Dear colleague,

For your SiO source, mounted off the rotation axis and facing a parallel substrate, the film thickness at distance $r$ from the axis is

$$t(r)=\frac{M}{\pi\rho_f}\,\frac{h^2a}{\left(a^2-4r^2R^2\right)^{3/2}},\qquad a=h^2+r^2+R^2 .$$

Here $R$ is the distance of the source from the axis, $h$ the height of the substrate plane above the source plane, $M$ the evaporated mass and $\rho_f$ the density of the film. The curvature of the profile at the centre vanishes for $R=h/\sqrt2$. Below are two derivations: the first averages over an angle, the second counts straight lines inside a sphere.

## Common ground

**Emission.** Take a small plane opening with an isotropic gas behind it, and let the molecules pass it without collisions. If $n$ is the number density, molecules of speed $v$ with directions in $d\Omega$ cross unit area at the rate $nv\cos\theta\,d\Omega/4\pi$, where $\theta$ is measured from the normal. Averaging over speeds leaves the factor $\cos\theta$ untouched. Since $\int\cos\theta\,d\Omega=\pi$ over the half space, the mass sent into $d\Omega$ is $(M/\pi)\cos\theta\,d\Omega$. I take this cosine law as the premise for the SiO source.

**Arrival.** A substrate element $dA$ at distance $d$ from the source fills the solid angle $\cos\theta'\,dA/d^2$, where $\theta'$ is the angle of incidence. The planes are parallel, so $\theta'=\theta$ and $\cos\theta=h/d$. With straight flight and complete sticking, the arriving mass per unit area is $Mh^2/(\pi d^4)$.

**Rotation.** Let $\psi$ be the angle between the directions from the axis to the source and to the substrate point, both projected on the substrate plane. Then

$$d^2=h^2+r^2+R^2-2rR\cos\psi .$$

At constant evaporation rate and constant angular speed, a whole number of turns gives each $\psi$ equal weight. The thickness is therefore $t=(M/\rho_f)K$, with

$$K(r,R)=\frac1{2\pi}\int_0^{2\pi}\frac{h^2}{\pi d^4}\,d\psi .$$

A ring source of radius $R$ that emits uniformly along its circumference gives the same average on a substrate at rest. Both arrangements thus share one profile.

## First derivation: average over the angle

Write $b=2rR$, so that $d^2=a-b\cos\psi$. Because $a-b=h^2+(r-R)^2>0$, the denominator never vanishes. Start with the simpler average

$$I(a,b)=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\psi}{a-b\cos\psi}.$$

Substitute $w=\tan(\psi/2)$, for which $\cos\psi=(1-w^2)/(1+w^2)$ and $d\psi=\frac{2}{1+w^2}\,dw$. This gives

$$I=\frac1\pi\int_{-\infty}^{\infty}\frac{dw}{(a-b)+(a+b)w^2}=\frac1{\sqrt{a^2-b^2}} .$$

The average we need has the square of the denominator. Differentiation with respect to $a$ at fixed $b$ supplies it:

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\psi}{(a-b\cos\psi)^2}=-\frac{\partial I}{\partial a}=\frac{a}{(a^2-b^2)^{3/2}} .$$

Multiplying by $h^2/\pi$ and restoring $b=2rR$, we get

$$K(r,R)=\frac{h^2a}{\pi\left(a^2-4r^2R^2\right)^{3/2}},$$

which is the stated profile.

**Curvature.** Put $A=h^2+R^2$. To first order in $r^2$, the two factors are

$$a=A+r^2,\qquad a^2-4r^2R^2\simeq A^2+2(A-2R^2)r^2 .$$

The logarithm of the thickness relative to the centre is then

$$\ln\frac{t(r)}{t(0)}\simeq\frac{r^2}{A}-\frac32\,\frac{2(A-2R^2)r^2}{A^2}=\frac{2(2R^2-h^2)}{(h^2+R^2)^2}\,r^2 .$$

The curvature is twice the coefficient of $r^2$:

$$\frac{t''(0)}{t(0)}=\frac{4(2R^2-h^2)}{(h^2+R^2)^2}.$$

It is negative for $R<h/\sqrt2$, zero at $R=h/\sqrt2$ and positive beyond. The centre accordingly changes from a local maximum to a local minimum as the source moves outward through this radius.

## Second derivation: chords of a sphere

Now forget the angular integral. Consider two coaxial discs, one of radius $R$ in the source plane and one of radius $r$ in the substrate plane. Define their exchange area

$$G=\int_{\text{disc }R}dA_1\int_{\text{disc }r}dA_2\,\frac{\cos\theta_1\cos\theta_2}{\pi d^2}.$$

The plan is to find $G$ by geometry and then peel off the outermost ring of each disc.

**A measure for lines.** A narrow pencil of lines with perpendicular cross-section $d\sigma$ and directions in $d\Omega$ has the measure $d\sigma\,d\Omega$. On a surface that it crosses at angle $\theta_1$ to the normal, $d\sigma=\cos\theta_1\,dA_1$. If a second surface element selects the directions, $d\Omega=\cos\theta_2\,dA_2/d^2$. Hence $\pi G$ is the measure of all lines that cross both discs. Another pair of surfaces gives the same value if the same lines, and no others, cross both surfaces, and each of these lines crosses each surface exactly once.

**The sphere.** The two rims lie on a common sphere. Let its radius be $L$ and its centre lie on the axis at height $c$ above the source plane. Then

$$L^2=c^2+R^2=(h-c)^2+r^2,\qquad 2hc=h^2+r^2-R^2 .$$

The source plane cuts off a lower cap of the sphere, and the substrate plane an upper cap. A line through both discs, continued both ways, leaves the sphere through the lower cap and the upper cap. Conversely, a chord from one cap to the other crosses both planes inside the sphere, hence through both discs. The discs may therefore be replaced by the caps.

**Exchange between the caps.** A chord of length $d$ makes the same angle with the sphere's normal at both ends, and its cosine is half of $d/L$. The integrand becomes constant:

$$\frac{\cos\theta_1\cos\theta_2}{\pi d^2}=\frac1{4\pi L^2}.$$

The integral is then the product of the two cap areas divided by $4\pi L^2$. A cap has area $2\pi L$ times its height, and the heights are $L-c$ and $L-h+c$. So

$$G=\pi(L-c)(L-h+c)=\pi\left(L^2-c^2+hc-hL\right)=\pi\left(R^2+hc-hL\right).$$

The first two terms add up to $R^2+hc=a/2$. For the last one,

$$2hL=\sqrt{(h^2+r^2-R^2)^2+4h^2R^2}=\sqrt{a^2-4r^2R^2}\equiv S .$$

The exchange area is thus

$$G=\frac{\pi}{2}\,(a-S).$$

**Peeling off the rings.** Use $s=r^2$ and $q=R^2$ as variables, so that a ring has area $\pi\,ds$ or $\pi\,dq$. By rotational symmetry, the average exchange between an element of one ring and an element of the other is $K$. Therefore

$$G=\pi^2\int_0^q dq'\int_0^s ds'\,K,\qquad K=\frac1{\pi^2}\frac{\partial^2G}{\partial s\,\partial q}.$$

With $a=h^2+s+q$ and $S^2=a^2-4sq$, the first derivatives are

$$\frac{\partial S}{\partial q}=\frac{h^2+q-s}{S},\qquad \frac{\partial S}{\partial s}=\frac{h^2+s-q}{S}.$$

The mixed derivative follows:

$$\frac{\partial^2S}{\partial s\,\partial q}=-\frac1S-\frac{(h^2+q-s)(h^2+s-q)}{S^3}=-\frac{2a(a-s-q)}{S^3}=-\frac{2ah^2}{S^3}.$$

The term $a$ in $G$ has no mixed derivative, so $K=h^2a/(\pi S^3)$. This is the same profile, reached without an integral over $\psi$.

**A by-product.** A single peeling gives the fraction of the evaporated mass that lands within radius $r$:

$$\Phi(r)=\frac1\pi\frac{\partial G}{\partial q}=\frac12\left[1-\frac{h^2+R^2-r^2}{S}\right].$$

It tends to 1 as $r\to\infty$, as conservation of mass demands.

**Curvature.** For small $s$, expand $S$ to second order:

$$S=A+\frac{h^2-q}{A}\,s+\frac{2h^2q}{A^3}\,s^2+\dots,\qquad A=h^2+q .$$

This turns the exchange area into

$$G=\pi\left[\frac{q}{A}\,s-\frac{h^2q}{A^3}\,s^2+\dots\right].$$

The mixed derivative of the $s^2$ term carries the slope of $q/A^3$ with respect to $q$, which is $(h^2-2q)/A^4$. Hence

$$K=\frac{h^2}{\pi A^2}\left[1-\frac{2(h^2-2q)}{A^2}\,s+\dots\right].$$

The bracket loses its $r^2$ term at $q=h^2/2$, that is, at $R=h/\sqrt2$. In this picture, the flat centre belongs to the source radius at which $q/(h^2+q)^3$ is largest.

## What each route assumes

Both routes need the following premises:

- a source small enough to be treated as a point, with cosine emission;
- straight flight without collisions;
- parallel planes, with the source normal along the axis direction;
- complete sticking and a film of uniform density;
- constant rate and angular speed over a whole number of turns, or a uniform ring source.

**The first route** starts from the law of arrival at a single point. It needs $h>0$, so that the denominator stays positive and differentiation under the integral is allowed. Its method of averaging also works for emission as $\cos^3\theta$: the arrival then varies as $h^4/d^6$, and one further differentiation gives

$$t(r)\propto\frac{h^4\,(2a^2+b^2)}{2\,(a^2-b^2)^{5/2}},\qquad b=2rR .$$

**The second route** needs $h>0$ as well, and it needs coaxial circles, because these lie on a common sphere. It also uses the continuity of $K$, so that the mixed derivative returns the integrand. The cosine law enters more deeply here. Emission as $\cos^m\theta$ would weight each line by $\cos^{m-1}\theta$, with $\theta$ measured from the axis direction. For $m=1$ this weight is constant, and the product of cap areas follows. For other $m$ it varies from line to line, and the step to that product is lost.

## Your geometry

For $h=$ 40 cm, the centre is flat at $R=$ 28.3 cm. With $x=r/h$, the profile at this radius is

$$\frac{t(r)}{t(0)}=\frac94\,\frac{\tfrac32+x^2}{\left(\tfrac94+x^2+x^4\right)^{3/2}}=1-\frac{20}{27}\,x^4+\dots$$

Its derivative with respect to $x^2$ is

$$-\frac94\,\frac{x^2(5+2x^2)}{\left(\tfrac94+x^2+x^4\right)^{5/2}},$$

which is negative for all $x>0$. The film therefore thins steadily outward. The table gives $t(r)/t(0)$ for three source positions.

| $r$ (cm) | $R=0$ | $R=h/\sqrt2$ | $R=h$ |
|---|---|---|---|
| 5 | 0.9695 | 0.9998 | 1.0077 |
| 10 | 0.8858 | 0.9972 | 1.0297 |
| 15 | 0.7686 | 0.9864 | 1.0624 |
| 20 | 0.6400 | 0.9599 | 1.0991 |

At $R=h/\sqrt2$ the thickness has dropped by 1 percent at $r=$ 13.9 cm. The quartic term alone would put this point at 13.6 cm.

The plot below shows $t(r)/t(0)$ for the three source positions of the table, at fixed $h=$ 40 cm and out to larger $r$. With the source on the axis the film thins steadily from the centre, while at $R=h/\sqrt2$ the profile stays nearly level around the centre before it falls. At $R=h$ the centre is a local minimum, and the thickness rises to a maximum farther out.

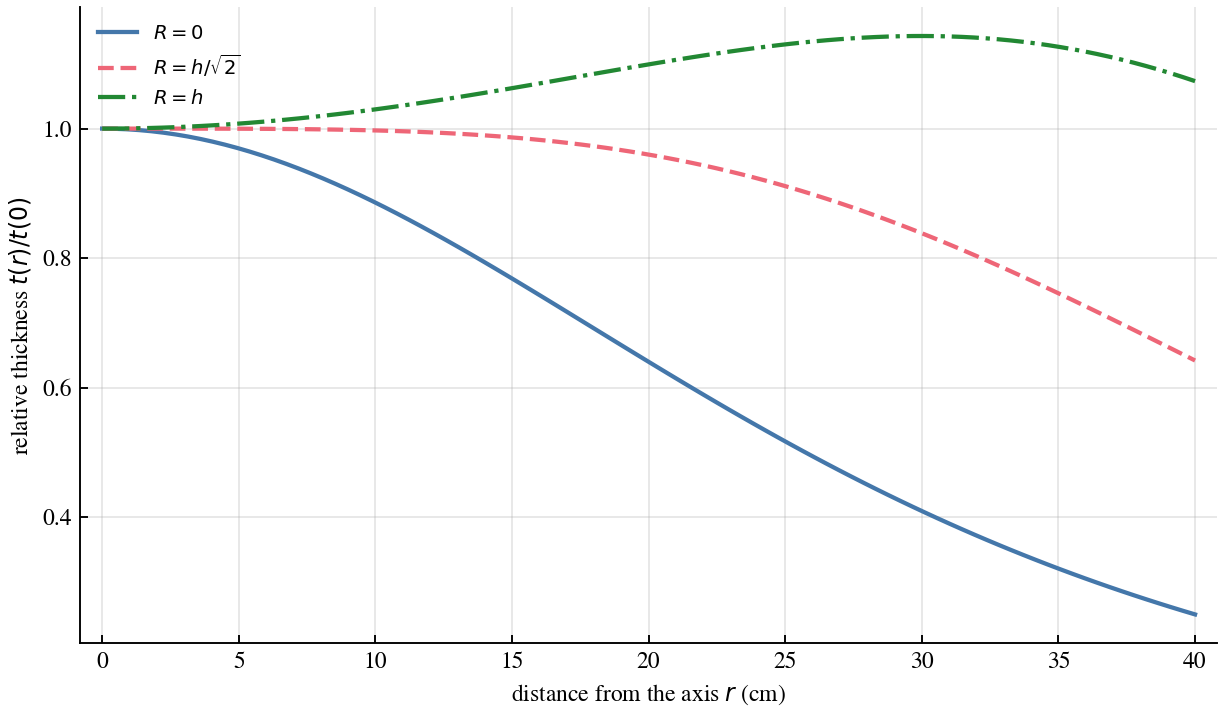

**Material.** The thickness at the centre is

$$t(0)=\frac{M}{\pi\rho_f}\,\frac{h^2}{(h^2+R^2)^2}.$$

Moving the source from the axis to $R=h/\sqrt2$ multiplies it by $4/9$. For 1 g of evaporated SiO and an assumed film density of 2 g/cm³, this model gives 442 nm at the flat setting and 995 nm with the source on the axis. A substrate of radius 10 cm collects 2.78 percent of the vapour at the flat setting, against 5.88 percent for the source on the axis.

**Placing the source.** Let the source sit at $R=h/\sqrt2+\delta$. To first order in $\delta$, the relative thickness changes by

$$\Delta\frac{t(r)}{t(0)}=\frac{16\sqrt2}{9}\,\frac{\delta}{h}\,x^2,$$

where terms of order $\delta x^4$ are dropped. For $\delta=$ 1 cm and $r=$ 10 cm, this is 0.393 percent, more than the 0.289 percent of the quartic term at the same place.

The two terms have opposite signs for $\delta>0$, and you can use this. Let $x_w$ be the value of $x$ at the substrate edge. Edge and centre become equally thick when

$$\frac{\delta}{h}=\frac{5}{12\sqrt2}\,x_w^2 .$$

The thickness relative to the centre is then $1+\tfrac{20}{27}(x_w^2x^2-x^4)$ to this order. It peaks at $x=x_w/\sqrt2$, where the excess is a quarter of the quartic drop that the edge had before.

For a substrate of radius 10 cm, the estimate gives $\delta=$ 0.737 cm. Solving the full profile for equal thickness at edge and centre gives $R=$ 29.0 cm, or $\delta=$ 0.726 cm. The excess at $r=r_w/\sqrt2$, with $r_w$ the substrate radius, is then 0.069 percent.